# The critical polarisation for an S₀/S₁ conical intersection

Two electrons in two orbitals can sit one in each orbital (a covalent arrangement) or both in the same orbital (an ionic one). Making one orbital more attractive than the other lowers one ionic arrangement relative to the covalent one. We derive the polarisation at which the two lowest singlet states, S₀ and S₁, become degenerate, and show that twisting opens the degeneracy into a cone. At each **Predict**, work out your answer before reading on.

## 1. Premises and notation

1. The nuclei and an external point charge are clamped, as in the Born–Oppenheimer separation. The Hamiltonian is nonrelativistic and spin-free.
2. Two electrons occupy two real, orthonormal orbitals $A$ and $B$, one on each carbon atom of ethylene. The orbitals do not change when the charge is moved.
3. All other electrons form a frozen core. The core's energy, including its interaction with the charge, is common to all states and is omitted.
4. The charge lies on the C–C axis. The two CH₂ groups are rigid and planar, and their planes contain this axis. The twist $\tau$ is measured from the perpendicular geometry, and all integrals are smooth functions of $\tau$ and of the charge's position.

The Hamiltonian is

$$\hat H=\hat h(1)+\hat h(2)+\frac{\Lambda}{r_{12}},\qquad \Lambda=\frac{e^2}{4\pi\varepsilon_0},$$

where $\hat h$ contains the kinetic energy and the potentials of the core and the charge. Write $h_{ij}=\langle i|\hat h|j\rangle$ and

$$(ij|kl)=\iint i(\mathbf r_1)\,j(\mathbf r_1)\,\frac{\Lambda}{r_{12}}\,k(\mathbf r_2)\,l(\mathbf r_2)\,d^3r_1\,d^3r_2 .$$

The Coulomb integrals are $J_{AA}=(AA|AA)$, $J_{BB}=(BB|BB)$ and $J_{AB}=(AA|BB)$. The exchange integral is $K=(AB|AB)$. Define also

$$\kappa=\frac12\left[\frac{J_{AA}+J_{BB}}{2}-J_{AB}\right].$$

Both $K$ and $\kappa$ are Coulomb integrals of a real density with itself: the density is $AB$ for $K$ and $(A^2-B^2)/2$ for $\kappa$. We take neither density to vanish identically. Since the Fourier transform of $1/r$ is positive, $K>0$ and $\kappa>0$.

## 2. The singlet matrix

> **Predict.** How many singlet states can two electrons form in two orbitals?

Three. The singlet spin function is antisymmetric, so the spatial function must be symmetric. With $|ij\rangle=i(1)j(2)$, the symmetric functions are the ionic $|AA\rangle$ and $|BB\rangle$ and the covalent

$$|C\rangle=\frac{|AB\rangle+|BA\rangle}{\sqrt2}.$$

Each one-electron operator acts on one factor of a product, so

$$\langle ij|\hat H|kl\rangle=h_{ik}\langle j|l\rangle+\langle i|k\rangle h_{jl}+(ik|jl).$$

This rule gives the diagonal elements

$$\langle AA|\hat H|AA\rangle=2h_{AA}+J_{AA},\qquad \langle BB|\hat H|BB\rangle=2h_{BB}+J_{BB},$$

$$\langle C|\hat H|C\rangle=h_{AA}+h_{BB}+J_{AB}+K .$$

It also gives $\langle AA|\hat H|BB\rangle=K$ and the two resonance couplings

$$t_A=\langle AA|\hat H|C\rangle=\sqrt2\,[h_{AB}+(AA|AB)],$$

$$t_B=\langle BB|\hat H|C\rangle=\sqrt2\,[h_{AB}+(BB|AB)].$$

Measure all energies from $E_{\rm ref}=h_{AA}+h_{BB}+J_{AB}$, a common shift that changes no gap. The covalent element becomes $K$, and the mean of the two ionic elements becomes $(J_{AA}+J_{BB})/2-J_{AB}=2\kappa$. Half their difference is the **polarisation parameter**

$$\delta=h_{AA}-h_{BB}+\frac{J_{AA}-J_{BB}}{2},$$

which is positive when the electron pair has lower energy on $B$ than on $A$. In the order $|AA\rangle,|BB\rangle,|C\rangle$, the configuration-interaction matrix is

$$\mathbf H=\begin{pmatrix}2\kappa+\delta&K&t_A\\K&2\kappa-\delta&t_B\\t_A&t_B&K\end{pmatrix}.\tag{1}$$

## 3. What symmetry removes

> **Predict.** Which elements of (1) vanish at the perpendicular geometry? Does the charge on the axis change the answer?

Put the C–C axis along $z$. Hold the CH₂ group of $A$ in the $yz$ plane, and let the other group lie in the $xz$ plane at $\tau=0$. The reflection $x\to-x$ turns the geometry $\tau$ into the geometry $-\tau$ and leaves the charge in place.

We take the orbitals to transform like $p$ orbitals perpendicular to their CH₂ planes. The reflection then sends $A$ at twist $\tau$ to $-A$ at twist $-\tau$, and $B$ at twist $\tau$ to $+B$ at twist $-\tau$. Reflecting the integration variables leaves an integral unchanged. An integral with an odd number of factors $A$ is therefore odd in $\tau$, and one with an even number is even.

Thus $t_A$ and $t_B$ are odd in $\tau$, whereas $K$, $\kappa$ and $\delta$ are even. In particular, $t_A=t_B=0$ at $\tau=0$ for every position of the charge on the axis.

## 4. Energies at zero resonance coupling

At $\tau=0$ the characteristic equation of (1) factorises:

$$(K-E)\left[(2\kappa-E)^2-\delta^2-K^2\right]=0 .$$

Its roots are

$$E_C=K,\qquad E_\pm=2\kappa\pm W,\qquad W=\sqrt{\delta^2+K^2}.\tag{2}$$

To find the lower ionic state, define $\theta$ between $0$ and $\pi/2$ by $\cos2\theta=\delta/W$ and $\sin2\theta=K/W$. Multiplication by the ionic block of (1) shows that

$$|Z\rangle=\cos\theta\,|BB\rangle-\sin\theta\,|AA\rangle$$

has the eigenvalue $E_-$. Let the polarity $P$ of a state be half the difference between the mean occupations of $B$ and $A$. The covalent state has $P=0$, and $|Z\rangle$ has

$$P=\cos^2\theta-\sin^2\theta=\frac{\delta}{W}=-\frac{dE_-}{d\delta}.\tag{3}$$

## 5. The critical polarisation

> **Predict.** Which ionic level can meet the covalent one, and what must be true of $\kappa$ and $K$ for this to happen?

Since $W\ge K$, the upper level obeys $E_+\ge2\kappa+K>E_C$. It is the highest singlet for every $\delta$, so S₀ and S₁ are the states $|C\rangle$ and $|Z\rangle$ in one order or the other.

The level $E_-$ has its maximum $2\kappa-K$ at $\delta=0$ and falls without bound as $|\delta|$ grows. It can reach $E_C=K$ precisely when $2\kappa-K\ge K$, that is, when $\kappa\ge K$. Setting $E_-=E_C$ gives

$$\sqrt{\delta^2+K^2}=2\kappa-K .$$

For $\kappa\ge K$ both sides are positive, so squaring introduces no false root:

$$\delta^2=(2\kappa-K)^2-K^2=4\kappa(\kappa-K).$$

S₀ and S₁ are therefore degenerate at $\delta=\pm\delta_0$, with

$$\boxed{\delta_0=2\sqrt{\kappa(\kappa-K)}}\tag{4}$$

There are three cases.

- For $\kappa>K$ the levels cross. S₀ is covalent for $|\delta|<\delta_0$ and ionic for $|\delta|>\delta_0$.
- For $\kappa=K$ they touch at $\delta=0$ without crossing, because $E_--E_C=K-W=-\frac{1}{2}\delta^2/K+O(\delta^4)$.
- For $\kappa<K$ the ionic state is the lower one at every $\delta$, and there is no degeneracy at $\tau=0$.

From here on, take $\kappa>K$ and the crossing at $+\delta_0$. There $W=2\kappa-K$, so by (3) the polarity of S₀ jumps from zero to

$$P_0=\frac{\delta_0}{2\kappa-K}\tag{5}$$

as $\delta$ increases through $\delta_0$.

## 6. From crossing to cone

> **Predict.** One of the displacements $\xi=\delta-\delta_0$ and $\tau$ shifts the two levels against each other, and the other mixes them. Which does which?

By the parities of Section 3, $t_A=a\tau$ and $t_B=b\tau$ to first order, where $a$ and $b$ are the slopes at the crossing. The quantities $K$ and $\kappa$ have no first-order change: they are even in $\tau$ and, by premise 2, independent of the charge's position. The first-order change of (1) is

$$\Delta\mathbf H=\begin{pmatrix}\xi&0&a\tau\\0&-\xi&b\tau\\a\tau&b\tau&0\end{pmatrix}.$$

The third singlet lies a finite distance $2(2\kappa-K)$ above the degenerate pair, so first-order degenerate perturbation theory applies. Project $\Delta\mathbf H$ onto $|Z\rangle$ and $|C\rangle$, with $\theta$ at its crossing value $\theta_0$:

$$\langle Z|\Delta\mathbf H|Z\rangle=\xi(\sin^2\theta_0-\cos^2\theta_0)=-P_0\xi,\qquad \langle C|\Delta\mathbf H|C\rangle=0,$$

$$\langle Z|\Delta\mathbf H|C\rangle=g\tau,\qquad g=b\cos\theta_0-a\sin\theta_0 .$$

The effective matrix and its eigenvalues are

$$\mathbf H_{\rm eff}=\begin{pmatrix}K-P_0\xi&g\tau\\g\tau&K\end{pmatrix},\qquad E=K-\frac{P_0\xi}{2}\pm\frac12\sqrt{P_0^2\xi^2+4\tau^2g^2}.$$

To first order in the displacements, the S₀/S₁ gap is

$$\Delta E=\sqrt{P_0^2\xi^2+4\tau^2g^2}.\tag{6}$$

The polarisation is the **tuning coordinate**, since it enters the diagonal. The twist is the **coupling coordinate**, since it enters off the diagonal. For $g\ne0$ the gap grows linearly in every direction of the $(\xi,\tau)$ plane, so the degeneracy is a conical intersection.

## 7. Numerical illustration: twisted ethylene beside a point charge

Take a model of ethylene with these assumed parameters, all independent of twist: $J_{AA}=J_{BB}=$ 10 eV, $J_{AB}=$ 7 eV, $K=$ 0.2 eV and a C–C distance $d=$ 1.4 Å. Assume also $t_A=t_B=\sqrt2\,\beta\sin\tau$ with $\beta=$ 2 eV. All the results below belong to this model.

The parameters give $\kappa=$ 1.50 eV, which exceeds $K$. Equations (4) and (5) then give $\delta_0=$ 2.793 eV and $P_0=$ 0.9974.

Place a charge $+e$ on the axis, outside the bond, at a distance $R$ from carbon $B$. Assume that $h_{AA}=h_{BB}$ without the charge, and that the charge shifts each of them by an electron's potential energy at the corresponding nucleus.

> **Predict.** What is the sign of $\delta$, and how many distances $R$ give a degeneracy?

The charge lowers $h_{BB}$ by $\Lambda/R$ and $h_{AA}$ by $\Lambda/(R+d)$, so

$$\delta(R)=\frac{\Lambda}{R}-\frac{\Lambda}{R+d}=\frac{\Lambda d}{R(R+d)} .$$

This is positive and falls monotonically from infinity to zero, so there is one critical distance. It is the positive root of $R^2+dR-\Lambda d/\delta_0=0$:

$$R_0=\frac12\left(\sqrt{d^2+\frac{4\Lambda d}{\delta_0}}-d\right).$$

Its value is $R_0=$ 2.08 Å. At $\tau=0$, with $E_C=$ 0.2 eV throughout, equation (2) gives:

| $R$ (Å) | $\delta$ (eV) | $E_-$ (eV) | S₀/S₁ gap (eV) | S₀ |
|---|---|---|---|---|
| $\infty$ | 0 | 2.80 | 2.60 | covalent |
| 3 | 1.53 | 1.46 | 1.26 | covalent |
| 2.08 | 2.79 | 0.20 | 0 | degenerate with S₁ |
| 1.8 | 3.50 | -0.51 | 0.71 | ionic |

> **Predict.** With the charge held at $R_0$, how fast does a twist open the gap?

Here $a=b=\sqrt2\,\beta$ and $\sin2\theta_0=K/(2\kappa-K)$, so

$$g^2=2\beta^2(1-\sin2\theta_0)=\frac{4\beta^2(\kappa-K)}{2\kappa-K}.$$

By (6) the gap opens at the rate $2|g|=$ 5.45 eV per radian. A twist of 2° gives 0.1903 eV from (6), and 0.1902 eV from diagonalising the full matrix (1).

Moving the charge instead, at $\tau=0$, opens the gap at the rate

$$P_0\left|\frac{d\delta}{dR}\right|_{R_0}=P_0\,\delta_0\,\frac{2R_0+d}{R_0(R_0+d)},$$

which is 2.14 eV per Å. These two rates are the slopes of the gap cone whose apex lies at the perpendicular geometry, with the charge 2.08 Å from carbon $B$.

The ionic and covalent levels cross at $R_0$ in the perpendicular geometry, but a twist of 2° turns the crossing into an avoided one, with a gap of 0.19 eV at that distance. The figure plots both cuts through the cone against $R$ for the parameters above, using (2) at $\tau=0$ and the two lowest eigenvalues of the full matrix (1) for the twisted molecule. As the charge approaches, S₀ changes from covalent to ionic, abruptly at $\tau=0$ and smoothly with the twist.

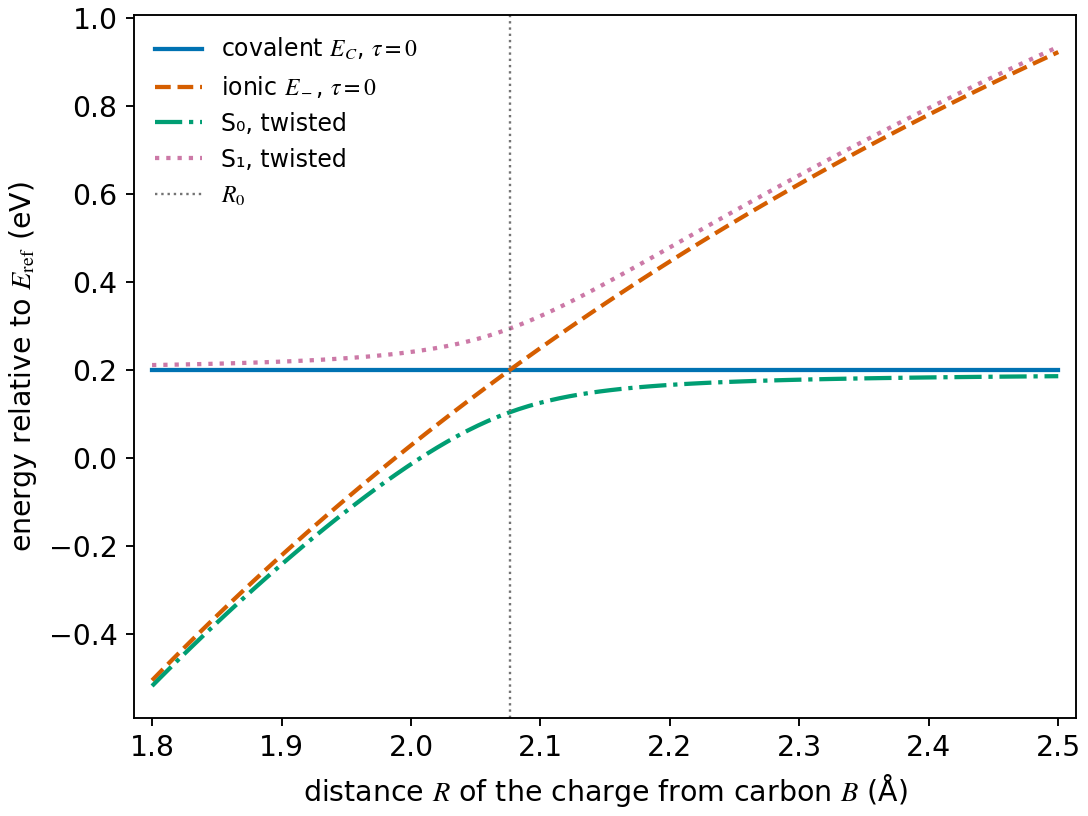

